**Question.** An isothermal disc of radius $R$ spins at angular speed $\omega$ about its axis in a gas of kinematic viscosity $\nu$. A showerhead of the same radius faces it and supplies gas at uniform speed. Find the supply $Q$ that matches the disc's own demand, show what a smaller supply entails, and evaluate both for an NH₃ and H₂ mixture over a GaN growth disc at 800 rpm.

## 1. Premises and conventions

- The flow is steady, laminar and axisymmetric. Disc and gas share one temperature, so density $\rho$ and viscosity $\nu$ are constants.
- Cylindrical coordinates $(r,\varphi,z)$ have $z=0$ on the disc and $z>0$ in the gas. The velocity components are $(u,v,w)$ in the laboratory frame; inflow towards the disc has $w<0$.
- Gravity is absorbed into the pressure $p$.
- Gas far above the disc has no swirl and no radial velocity.
- For $r\le R$ the flow is that of an unbounded disc; edge effects are left out.
- Reaction and deposition remove no gas at the surface, so $w=0$ there.

The boundary conditions are therefore

$$u=0,\quad v=\omega r,\quad w=0\quad (z=0);\qquad u\to0,\quad v\to0\quad (z\to\infty).$$

## 2. Reduction to ordinary differential equations

Continuity and the radial and azimuthal Navier–Stokes equations read

$$\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}=0,$$

$$u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}-\frac{v^2}{r}=-\frac1\rho\frac{\partial p}{\partial r}+\nu\left(\frac{\partial^2u}{\partial r^2}+\frac1r\frac{\partial u}{\partial r}-\frac{u}{r^2}+\frac{\partial^2u}{\partial z^2}\right),$$

$$u\frac{\partial v}{\partial r}+w\frac{\partial v}{\partial z}+\frac{uv}{r}=\nu\left(\frac{\partial^2v}{\partial r^2}+\frac1r\frac{\partial v}{\partial r}-\frac{v}{r^2}+\frac{\partial^2v}{\partial z^2}\right).$$

The disc speed is proportional to $r$. Take the von Kármán form

$$u=\omega rF(\zeta),\quad v=\omega rG(\zeta),\quad w=\sqrt{\nu\omega}\,H(\zeta),\quad \zeta=\frac z\delta,\quad \delta=\sqrt{\nu/\omega}.$$

**Pressure.** Since $w$ depends on $z$ alone, the axial momentum equation makes $\partial p/\partial z$ independent of $r$. Hence $\partial p/\partial r$ is independent of $z$. Far from the disc $u$ and $v$ vanish, and the radial equation gives $\partial p/\partial r=0$ there. It is then zero at every height.

**Viscous terms.** For a velocity proportional to $r$, the terms $\partial^2/\partial r^2+(1/r)\partial/\partial r-1/r^2$ give $0+1/r-1/r=0$ times the same factor. The $z$ derivatives remain.

With primes for $d/d\zeta$, continuity becomes $2\omega F+\omega H'=0$. Division of the two momentum equations by $\omega^2r$ completes the system:

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG',\tag{1}$$

$$F(0)=H(0)=0,\quad G(0)=1,\quad F(\infty)=G(\infty)=0.\tag{2}$$

Neither $\nu$, $\omega$ nor $R$ appears in (1) and (2). The inflow is thus set by the pure number

$$c=-H(\infty)=2\int_0^\infty F\,d\zeta .\tag{3}$$

## 3. Removing the unknown $c$ from the equations

The solution sought draws gas towards the disc, so $c>0$. Far out $H\to-c$, and the linearised equation $G''=-cG'$ has the decaying solution $e^{-c\zeta}$. This suggests the scaled variables

$$s=c\zeta,\qquad F=c^2f(s),\qquad G=c^2g(s),\qquad H=-c\,h(s).$$

In the momentum equations each term acquires the factor $c^4$, which cancels:

$$\frac{d^2f}{ds^2}+h\frac{df}{ds}=f^2-g^2,\qquad \frac{d^2g}{ds^2}+h\frac{dg}{ds}=2fg,\qquad \frac{dh}{ds}=2f.$$

The conditions are $f=h=0$ at the disc, with $f,g\to0$ and $h\to1$ far away. The remaining condition $G(0)=1$ gives

$$c=\frac1{\sqrt{g(s=0)}}.\tag{4}$$

Now put $X=e^{-s}$. The disc lies at $X=1$ and the distant gas at $X=0$, while $d/ds=-X\,d/dX$. Write

$$f=\sum_{k\ge1}a_kX^k,\qquad g=\sum_{k\ge1}b_kX^k .$$

From $X\,dh/dX=-2f$ and $h(X=0)=1$,

$$h=1-2J,\qquad J=\sum_{k\ge1}\frac{a_k}{k}X^k .$$

Since $(X\,d/dX)^2X^k=k^2X^k$, the momentum equations become

$$\sum_k k(k-1)a_kX^k+2J\sum_k k\,a_kX^k=f^2-g^2,\tag{5}$$

$$\sum_k k(k-1)b_kX^k+2J\sum_k k\,b_kX^k=2fg.\tag{6}$$

The first power of $X$ leaves $a_1$ and $b_1$ free. The second power gives

$$2a_2+2a_1^2=a_1^2-b_1^2\ \Rightarrow\ a_2=-\tfrac12(a_1^2+b_1^2),\qquad 2b_2+2a_1b_1=2a_1b_1\ \Rightarrow\ b_2=0.$$

For $k\ge2$ the factor $k(k-1)$ is nonzero, so each further coefficient follows from lower ones. Two free amplitudes therefore meet the two disc conditions

$$f(1)=\sum_k a_k=0,\qquad h(1)=1-2\sum_k\frac{a_k}{k}=0.\tag{7}$$

## 4. The number $c$

Approximate $f$ and $g$ by polynomials of degree 7 in $X$. Their 14 coefficients are fixed by collocation: (5) and (6) are imposed at six points, and (7) supplies two more equations. The points are

$$X_i=t_i^2(3-2t_i),\qquad t_i=\frac{2i-1}{12},\qquad i=1,\dots,6 .$$

The coefficients now belong to a fit over the whole interval, so they need not equal the coefficients of the infinite series.

The equations are quadratic in the coefficients, and Newton's method solves them. The starting functions $f=X-X^2$ and $g=\tfrac32X$ satisfy (7), because $1-1=0$ and $1-2(1-\tfrac12)=0$. Six Newton steps give:

| $k$ | $a_k$ | $b_k$ |
|---|---|---|
| 1 | 1.18 | 1.54 |
| 2 | −1.88 | −1.34 × 10⁻⁴ |
| 3 | 1.11 | −0.478 |
| 4 | −0.647 | 0.361 |
| 5 | 0.345 | −0.204 |
| 6 | −0.130 | 0.0777 |
| 7 | 0.0238 | −0.0141 |

Their sum gives $g(X=1)=\sum_k b_k=$ 1.28. By (4),

$$c=\Big(\sum_{k=1}^7b_k\Big)^{-1/2},\qquad\text{that is, } c=\text{ }$$ 0.884.

**Check between the collocation points.** At $\zeta=1$ the left side of the radial equation in (1), $F''$, is −0.191, and its right side is −0.191.

**Check by an integral.** From (1), $(HG)'=HG'-2FG$, so $G''-(HG)'=4FG$. Integration from the disc to infinity, with $H(0)=0$ and with $G$ and $G'$ vanishing far away, gives

$$-G'(0)=4\int_0^\infty FG\,d\zeta .$$

The computed solution gives 0.616 on the left and 0.616 on the right.

## 5. The disc's demand

Outside the layer the axial velocity is $-c\sqrt{\nu\omega}$ at every radius. The volume flow towards a disc of radius $R$ is

$$Q=\int_0^R c\sqrt{\nu\omega}\;2\pi r\,dr,$$

$$\boxed{Q=c\,\pi R^2\sqrt{\nu\omega}},\qquad c=\text{ }$$ 0.884.

The outflow through the rim must agree. Indeed,

$$\int_0^\infty 2\pi R\,u(R,z)\,dz=2\pi R^2\omega\delta\int_0^\infty F\,d\zeta=\pi R^2\sqrt{\nu\omega}\;c,$$

where $\omega\delta=\sqrt{\nu\omega}$ and (3) were used.

A uniform inlet of area $\pi R^2$ is matched when its speed is

$$W=\frac{Q}{\pi R^2}=c\sqrt{\nu\omega}.$$

This speed does not depend on $R$. At fixed $\nu$, a fourfold rotation speed doubles the matched flow.

## 6. An inlet that supplies less

Let the inlet lie at height $L$ and supply $Q_{\rm in}<Q$. Consider the cylinder $r<R$, $0<z<L$. The disc layer carries $Q$ out through the rim. At constant density the volume balance requires an inward flow $Q_{\rm side}$ through the side above the layer:

$$Q_{\rm in}+Q_{\rm side}=Q\quad\Longrightarrow\quad Q_{\rm side}=Q-Q_{\rm in}>0.\tag{8}$$

Let the chamber have no other gas inlet. Gas that crosses the side inwards must then have entered through the showerhead earlier and have left the cylinder. It is recirculated gas, and its share of the disc's demand is $1-Q_{\rm in}/Q$.

Equation (8) uses the free-disc value of $Q$, so the side flow must leave the layer's outer conditions unchanged. Take this flow to be free of swirl and spread evenly over the height, $u=-\kappa r$. Continuity gives $dw/dz=2\kappa$. For $\delta\ll L$, the axial velocity changes from $-W$ at the layer edge to $-W_{\rm in}$ at the inlet, where $W_{\rm in}=Q_{\rm in}/(\pi R^2)$. Therefore

$$\kappa=\frac{W-W_{\rm in}}{2L},\qquad \frac{\kappa}{\omega}=\frac c2\left(1-\frac{Q_{\rm in}}Q\right)\frac\delta L .\tag{9}$$

The outer condition becomes $F(\infty)=-\kappa/\omega$, and the radial pressure gradient adds a term of magnitude $(\kappa/\omega)^2$ to the radial equation. Both changes vanish as $\delta/L\to0$. In this limit the free-disc layer is recovered and (8) holds.

## 7. Flow in standard litres

For an ideal gas of mean molecular mass $m$ and dynamic viscosity $\mu$,

$$\rho=\frac{mp}{k_BT},\qquad \nu=\frac{\mu k_BT}{mp}.$$

A standard volume is counted here at $T_0=$ 273.15 K and $p_0=$ 101.325 kPa. Conservation of molecules gives

$$Q_{\rm std}=Q\,\frac{p}{p_0}\frac{T_0}{T}=c\,\pi R^2\,\frac{T_0}{p_0}\sqrt{\frac{\omega\mu k_Bp}{mT}} .$$

At fixed temperature, composition and $\mu$, the actual volume flow falls as $p^{-1/2}$, while the standard flow rises as $p^{1/2}$.

## 8. Numerical illustration: NH₃ and H₂ over a GaN growth disc

The model reactor has $R=$ 100 mm and $L=$ 100 mm and runs at 800 rpm. Its gas is at 20 kPa and 1300 K throughout, with an NH₃ mole fraction of 0.5 and the remainder H₂. The molecular masses are 17.031 amu and 2.016 amu. The mixture viscosity is assumed to be $\mu=$ 3.5 × 10⁻⁵ kg/(m s).

1. **Angular speed:** $\omega=$ 83.8 s⁻¹.
2. **Mean molecular mass:** $m=$ 9.52 amu.
3. **Density:** $\rho=$ 0.0176 kg/m³.
4. **Kinematic viscosity:** $\nu=\mu/\rho=$ 0.00199 m²/s.
5. **Layer scale:** $\delta=\sqrt{\nu/\omega}=$ 4.87 mm.
6. **Matched inlet speed:** $W=c\sqrt{\nu\omega}=$ 0.361 m/s.
7. **Matched flow at reactor conditions:** $Q=\pi R^2W=$ 680 L/min.
8. **Matched standard flow:** $Q_{\rm std}=$ 28.2 standard L/min.

Suppose the showerhead supplies 20 standard L/min. This is below the matched flow, so (8) requires a side inflow equivalent to 8.21 standard L/min. Recirculated gas then makes up 29.1 % of the disc's demand.

Up to what rotation speed would this supply cover the disc's demand? The plot shows the matched standard flow against rotation speed for the same disc radius, gas mixture and viscosity, at 20 kPa and 1300 K. The curve meets the supply of 20 standard L/min at 402 rpm; at higher speeds, including the reactor's 800 rpm, the demand exceeds the supply and recirculated gas makes up the difference.

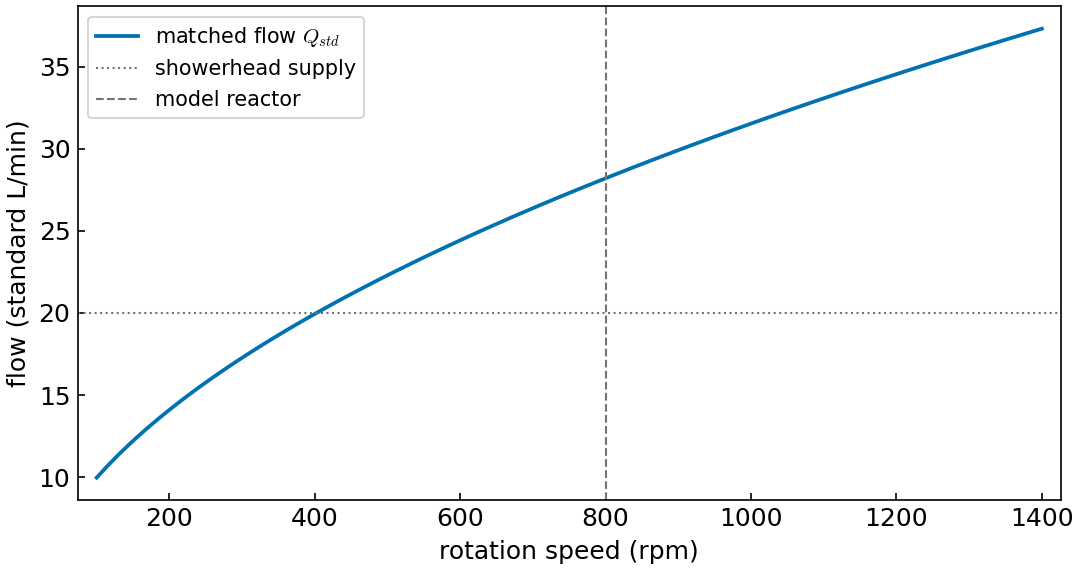

Equation (9) gives $\kappa/\omega=$ 0.00626, which is below one hundredth.

**Answer.** For this isothermal model gas, the matched showerhead flow is 28.2 standard L/min, corresponding to an inlet speed of 0.361 m/s at reactor conditions.